# Two-orbital dative bond: margin comments on limits and scaling

**The line under comment.** A filled lone pair lies an energy $G>0$ below an empty surface orbital, and a real matrix element $b\neq0$ couples them. With $S=\sqrt{G^2+4b^2}$, the energy gain $W$ and the number $q$ of electrons donated are

$$W=S-G,\qquad q=1-\frac{G}{S}.$$

**1. What is being assumed.** The two orbitals are orthonormal. Two electrons of opposite spin occupy the lower mixed orbital, and $G$ and $b$ do not depend on $q$. The lone-pair energy is the zero of energy. The model is applied to H₂O on a five-coordinate Ti site of TiO₂(110), with the lone pair on the molecule and the empty orbital on Ti.

**2. The skipped algebra.** Let $u$ and $v$ be the amplitudes on the lone pair and on the surface orbital, with $u^2+v^2=1$. The secular equation is $E^2-GE-b^2=0$, and its lower root is $E=(G-S)/2$. Two electrons fall from $0$ to $E$, so $W=-2E=S-G$.

The first row of the eigenvalue problem gives $v=Eu/b$. Hence $v^2=E^2/(b^2+E^2)$. The secular equation turns the denominator into $2E^2-GE=E(2E-G)=-ES$, so $v^2=-E/S$ and

$$q=2v^2=\frac{W}{S}=1-\frac{G}{S}.$$

The gain per donated electron, $W/q$, is therefore $S$, the splitting of the two mixed levels.

**3. What dimensional analysis settles.** $G$ and $b$ are both energies, so $W/G$ and $q$ depend on the ratio $b/G$ alone. Reversing the sign of one orbital reverses $b$ and changes no energy or population, so both functions are even in $b$. Scaling $G$ and $b$ together scales $W$ by the same factor and leaves $q$ unchanged.

**4. Weak coupling: small $|b|$ or large $G$.** Expanding the square roots in $4b^2/G^2$ gives

$$W=\frac{2b^2}{G}\left(1-\frac{b^2}{G^2}+\dots\right),\qquad q=\frac{2b^2}{G^2}\left(1-\frac{3b^2}{G^2}+\dots\right).$$

The leading relative correction to the charge is three times that to the energy. Both binomial series converge for $2|b|<G$.

**5. Strong coupling: large $|b|$ or small $G$.** Now $G/(2|b|)$ is the small quantity:

$$W=2|b|-G+\frac{G^2}{4|b|}+\dots,\qquad q=1-\frac{G}{2|b|}+\frac{G^3}{16|b|^3}+\dots$$

The two routes to this limit differ in absolute energy. At fixed $b$, $W$ tends to $2|b|$ as $G\to0$. At fixed $G$, $W$ grows without bound as $|b|\to\infty$. On both routes $q$ tends to one electron, shared equally with the lone pair's remaining one.

The curves of $W/G$ and $q$ start out together along $2b^2/G^2$ and separate as the coupling grows, $W/G$ turning towards $2|b|/G$ while $q$ levels off towards 1. Both are drawn against $|b|/G$ on logarithmic axes, together with their leading weak- and strong-coupling terms; this ratio is the only parameter.

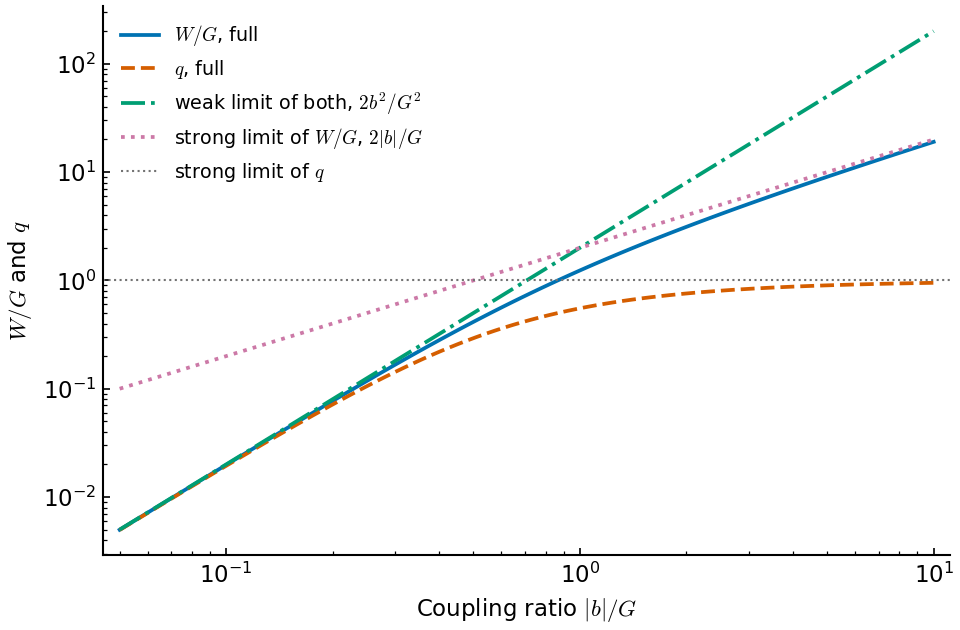

**6. Where the crossover lies.** Differentiation at fixed $G$ gives the local exponents

$$\frac{\partial\ln W}{\partial\ln|b|}=2-q,\qquad \frac{\partial\ln q}{\partial\ln|b|}=(1-q)(2-q).$$

The energy exponent runs from 2 to 1, the charge exponent from 2 to 0. Their midpoints define two crossovers:

- **Energy:** exponent $3/2$ requires $q=1/2$, so $S=2G$ and $|b|=\sqrt3\,G/2=0.866\,G$. There $W=G$.
- **Charge:** exponent 1 requires $(S/G)^2=S/G+1$. Thus $S/G=\varphi=(1+\sqrt5)/2$ and $|b|=\sqrt{\varphi}\,G/2=0.636\,G$.

The charge thus crosses over at a weaker coupling than the energy. At fixed $b$, the scaling in comment 3 gives the exponents in $G$: $q-1$ for $W$ and $-(1-q)(2-q)$ for $q$.

**7. Numbers for water on the Ti site.** Take an assumed separation $G=6$ eV and an assumed coupling $b=1.5$ eV. Then $2|b|<G$, and the weak-coupling series converge.

| Quantity | Full formula | Leading term | With first correction |
|---|---:|---:|---:|
| $W$ (eV) | 0.708 | 0.750 | 0.703 |
| $q$ | 0.106 | 0.125 | 0.102 |

The leading terms are too high by 5.9 % for $W$ and 18 % for $q$. At this $G$, the charge crossover lies at $|b|=3.82$ eV and the energy crossover at $5.20$ eV. The local energy exponent is 1.89.

**8. From one bond to an area.** A bulk-terminated TiO₂(110) surface has one five-coordinate Ti site per rectangle of sides $c$ and $\sqrt2\,a$. The compiled rutile values $a=4.59308$ Å and $c=2.95889$ Å (295 K; Burdett 1987) give an area of 19.2 Å² per site. If every site carries one molecule and the bonds are independent, the model gain is 0.590 J/m². At fixed site density this areal gain has the same exponents in $b$ and $G$ as $W$.